# Appendix: How the spallation depth responds to a changed condition

## The question

A thick copper wiring layer with a free [001] surface absorbs a 200 fs laser pulse and fails in tension at some depth below the surface. One condition is then changed while the others keep their values:

1. the deposited energy density rises by 10 %;
2. the tensile strength rises by 10 %;
3. the heated depth grows by 10 % at fixed absorbed energy per area;
4. the heating lasts 10 ps;
5. a transparent cover is bonded to the surface.

In which direction does the failure depth move, and how far?

## Reference state

**Premises.** The depth $z$ is measured inward from the surface, and tensile stress $\sigma$ is positive. The heated spot is wide, so that the strain is uniaxial along $z$. The layer is a linear elastic half-space with constant coefficients. The heat stays where it is deposited, with energy density $U(z)=U_0e^{-z/\ell}$, where $\ell=1/a$ is the heated depth. Failure occurs where and when the tension first reaches the strength $S$. In the reference state the heating is instantaneous; change 4 treats its duration.

With displacement $u$, density $\rho$ and Grüneisen parameter $g>0$,

$$\sigma=C_{11}\frac{\partial u}{\partial z}-gU,\qquad \rho\,\frac{\partial^2u}{\partial t^2}=\frac{\partial\sigma}{\partial z}.$$

After the heating $U$ is constant in time, so $\sigma$ obeys the wave equation with speed $c=\sqrt{C_{11}/\rho}$. The layer starts at rest and without strain. Hence $\sigma=-gU_0e^{-z/\ell}$ and $\partial\sigma/\partial t=0$ at $t=0$, while $\sigma=0$ at the free surface for $t>0$. Continuing the initial stress as an odd function of $z$ satisfies the surface condition, and d'Alembert's solution becomes

$$\sigma(z,t)=\begin{cases}-gU_0\,e^{-z/\ell}\cosh(ct/\ell), & ct<z,\\[2pt] \;\;\,gU_0\,e^{-ct/\ell}\sinh(z/\ell), & ct>z.\end{cases}$$

The stress at depth $z$ is compressive until the front reflected from the surface arrives at $t=z/c$. It then jumps to tension and decays. The peak tension is therefore the value just behind the front,

$$P(z)=\frac{gU_0}{2}\left(1-e^{-2z/\ell}\right).$$

At any instant the tension behind the front increases with $z$, so the largest tension in the layer sits at the front. It grows as the front moves inward. Failure thus begins where $P(z)=S$. With $x=2S/(gU_0)$,

$$z_s=-\frac{\ell}{2}\ln(1-x),\qquad x<1.$$

For $x\ge1$ the tension stays below $S$ at every finite depth, and the layer does not fail.

**Values.** Compiled values for copper are $C_{11}=$ 168.3 GPa and $C_{12}=$ 121.2 GPa (room temperature, Blaschke), and a linear expansion $\alpha=$ 16.5 ppm/K (293 K, Kaye and Laby Online). The model assumes an atomic density $n=$ 8.5 × 10²⁸ m⁻³ and a heat capacity per volume $C=3nk_B$. With the atomic mass 63.546 amu, the density is $\rho=nm$ and the sound speed is $c=$ 4330 m/s.

Heating by $\Delta T=U/C$ at zero strain produces the stress $-(C_{11}+2C_{12})\alpha\,\Delta T$ in a cubic crystal. Comparison with $-gU$ gives

$$g=\frac{(C_{11}+2C_{12})\,\alpha}{C},$$

which is 1.92 here. Further assumed parameters are $U_0=$ 3000 J/cm³, $\ell=$ 100 nm and $S=$ 2 GPa. They give $gU_0=$ 5.77 GPa, $x=$ 0.693 and

$$z_s=59.0\ \text{nm}.$$

This depth and those below are results of the model with its assumed parameters.

## A ruler for the predictions

The slope of the peak tension at the failure depth is

$$P'(z_s)=\frac{gU_0}{\ell}e^{-2z_s/\ell}=\frac{gU_0(1-x)}{\ell}.$$

If a change lowers the peak tension at the old failure depth by a small amount $\Delta P$, the front must travel farther by $\Delta P/P'(z_s)$ to reach $S$. It is convenient to express this shift through the length

$$\Lambda=\frac{\ell}{2(1-x)},\qquad \Delta z\approx\frac{2\,\Delta P}{gU_0}\,\Lambda .$$

Here $\Lambda=$ 163 nm. The closer $x$ is to 1, the flatter the tension profile at $z_s$ and the larger the response.

## Change 1: more energy

**Reasoning.** A higher $U_0$ scales up the tension at every depth, so the strength is reached sooner and the failure moves toward the surface. A fractional increase $\delta$ adds $\delta S$ to the tension at $z_s$. With $\Delta P=-\delta S$ the ruler gives $\Delta z\approx-\delta x\Lambda$, which is −11.3 nm for $\delta=$ 10 %.

**Calculation.** Replacing $x$ by $x/(1+\delta)$ gives

$$z_1=-\frac{\ell}{2}\ln\left(1-\frac{x}{1+\delta}\right)=49.7\ \text{nm},$$

a shift of −9.32 nm. 

## Change 2: a stronger layer

**Reasoning.** The tension profile is unchanged, but the front must grow to a higher value, so the failure moves inward. The missing tension at the old depth is $\delta S$, and $\Delta z\approx+\delta x\Lambda=$ 11.3 nm.

**Calculation.** Now $x$ becomes $x(1+\delta)$, and

$$z_2=-\frac{\ell}{2}\ln\left[1-x(1+\delta)\right]=71.8\ \text{nm},$$

a shift of 12.8 nm. The first-order estimates of changes 1 and 2 are equal and opposite. 

## Change 3: a deeper heated zone at fixed absorbed energy

**Reasoning.** The absorbed energy per area is $F=\int_0^\infty U\,dz=U_0\ell$. At fixed $F$, a larger $\ell$ acts twice. It stretches the tension profile, which moves the failure inward by $\delta z_s$. It also dilutes the energy density by the fraction $\delta$ to first order, which moves the failure inward by $\delta x\Lambda$. Both effects have the same sign:

$$\Delta z\approx\delta\,(z_s+x\Lambda)=17.2\ \text{nm}.$$

**Calculation.** Since $x=2S\ell/(gF)$ is proportional to $\ell$,

$$z_3=-\frac{\ell(1+\delta)}{2}\ln\left[1-x(1+\delta)\right]=78.9\ \text{nm},$$

a shift of 19.9 nm. Failure requires a heated depth below $gF/(2S)=\ell/x=$ 144 nm. Doubling $\ell$ at fixed $F$ crosses this limit and suppresses the failure. Doubling $\ell$ at fixed $U_0$ would instead leave $x$ unchanged and double the failure depth.

## Change 4: slower heating

Let the energy arrive at a constant rate during a time $\tau$, with the same final profile, and define $\theta=c\tau/\ell$.

**Reasoning.** Each small share of the energy launches its own tension front. When the last front reaches depth $z$, the tension from the earlier ones has already decayed there. The peak is therefore lower and the failure moves inward. The tension of one share decays as $e^{-cs/\ell}$ with the time $s$ since its front passed. The average loss over the shares is $\theta/2$ to first order, which gives $\Delta P\approx\theta S/2$ and $\Delta z\approx\theta x\Lambda/2$. For $\tau=$ 10 ps, $\theta=$ 0.433 and the estimate is 24.4 nm.

**Calculation.** The equations are linear, so the stress is the average of the instantaneous responses over the starting times. For $t>\tau$ and $z<c(t-\tau)$, all fronts have passed, and the stress is

$$\sigma=\frac{gU_0}{\theta}\sinh\frac z\ell\left[e^{-c(t-\tau)/\ell}-e^{-ct/\ell}\right],$$

which increases with $z$. For $c(t-\tau)<z<ct$, some fronts have yet to arrive, and differentiating the average gives

$$\frac{\partial\sigma}{\partial z}=-\frac{gU_0}{\theta\ell}\left[e^{-z/\ell}\sinh\frac{c(t-\tau)}{\ell}+\cosh\frac z\ell\;e^{-ct/\ell}\right]<0 .$$

Beyond $z=ct$ the stress is compressive. The largest tension at time $t>\tau$ therefore lies at the last front, $z=c(t-\tau)$, where it equals

$$P_\tau(z)=\eta\,\frac{gU_0}{2}\left(1-e^{-2z/\ell}\right),\qquad \eta=\frac{1-e^{-\theta}}{\theta}.$$

For $t<\tau$ the term with $\sinh$ is absent from the derivative. The stress then falls from zero at the surface, so no tension appears during the heating. Since $P_\tau$ grows with depth, failure begins at

$$z_4=-\frac{\ell}{2}\ln\left(1-\frac{x}{\eta}\right),\qquad x<\eta .$$

For $\tau=$ 10 ps this is 96.1 nm, a shift of 37.1 nm from instantaneous heating. If the heating lasts as long as the original pulse, $\tau=$ 200 fs, then $\theta=$ 0.00866 and the shift is 0.491 nm.

The factor $\eta$ decreases steadily from 1 toward 0 as $\theta$ grows. Failure therefore ceases at the duration for which $\eta=x$. With the principal branch $W_0$ of the Lambert function,

$$\theta_c=\frac1x+W_0\left(-\frac{e^{-1/x}}{x}\right),\qquad \tau_c=\frac{\ell\,\theta_c}{c}=18.1\ \text{ps}.$$

The full failure depth $z_4$ is compared with the first-order estimate $z_s+\theta x\Lambda/2$ as the heating duration $\tau$ varies, with $U_0=$ 3000 J/cm³, $\ell=$ 100 nm and $S=$ 2 GPa held fixed. The two agree for short heating, but the full depth pulls away from the straight line of the estimate and climbs steeply as $\tau$ approaches $\tau_c$.

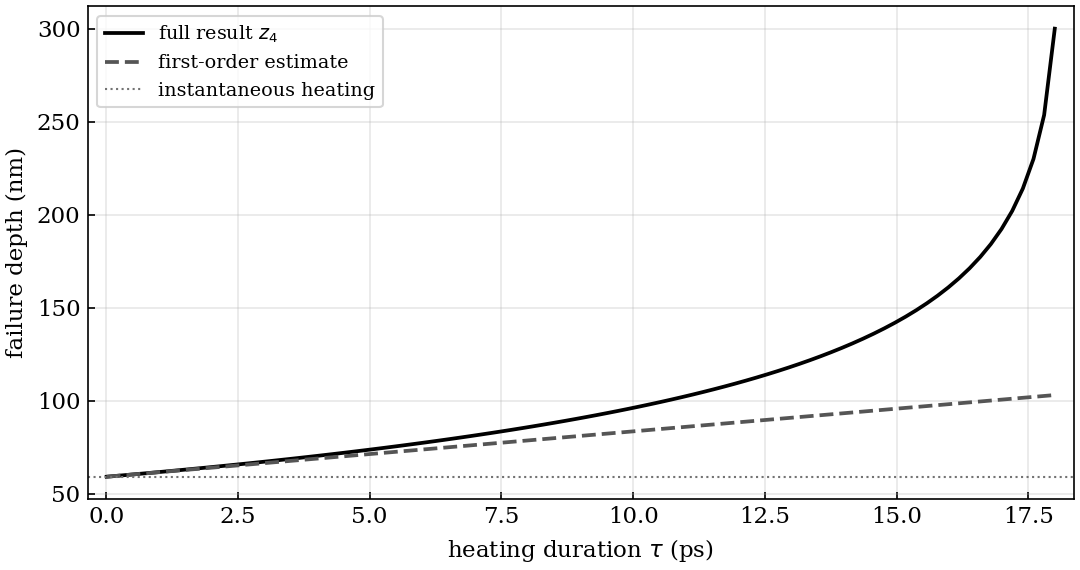

## Change 5: a covered surface

Let the cover be thick, unheated and elastic, with an acoustic impedance $q$ times that of the layer. The assumed value is $q=$ 0.05. Heating is again instantaneous.

**Reasoning.** Part of the compressive wave passes into the cover, so less of it returns as tension and the failure moves inward. Continuity of stress and velocity at the interface gives the stress reflection coefficient $-R$ with

$$R=\frac{1-q}{1+q}.$$

The reflected tension at the front falls from $gU_0/2$ to $RgU_0/2$. The loss $\Delta P=(1-R)gU_0/2$ yields $\Delta z\approx(1-R)\Lambda=$ 15.5 nm.

**Calculation.** Behind the reflected front the stress is

$$\sigma=\frac{gU_0}{2}e^{-ct/\ell}\left(Re^{z/\ell}-e^{-z/\ell}\right).$$

It increases with $z$ at fixed time, so the largest tension again sits at $z=ct$ and equals $\tfrac12gU_0(R-e^{-2z/\ell})$ once this is positive. Setting it equal to $S$ gives

$$z_5=-\frac{\ell}{2}\ln(R-x),\qquad x<R .$$

The result is 77.5 nm, a shift of 18.5 nm. Failure is suppressed when $R\le x$, that is, for $q\ge(1-x)/(1+x)=$ 0.182.

## Summary of the responses

All shifts are relative to $z_s=$ 59.0 nm.

| Single change | First-order shift (nm) | Full shift (nm) | New depth (nm) |
|---|---:|---:|---:|
| Energy density up by 10 % | −11.3 | −9.32 | 49.7 |
| Strength up by 10 % | 11.3 | 12.8 | 71.8 |
| Heated depth up by 10 %, fixed absorbed energy | 17.2 | 19.9 | 78.9 |
| Heating lasts 10 ps | 24.4 | 37.1 | 96.1 |
| Cover with impedance ratio 0.05 | 15.5 | 18.5 | 77.5 |

Of these five changes, the added energy alone brings the failure closer to the surface. The other four delay the moment at which the inward-moving tension reaches the strength, and each of them suppresses the failure when carried far enough.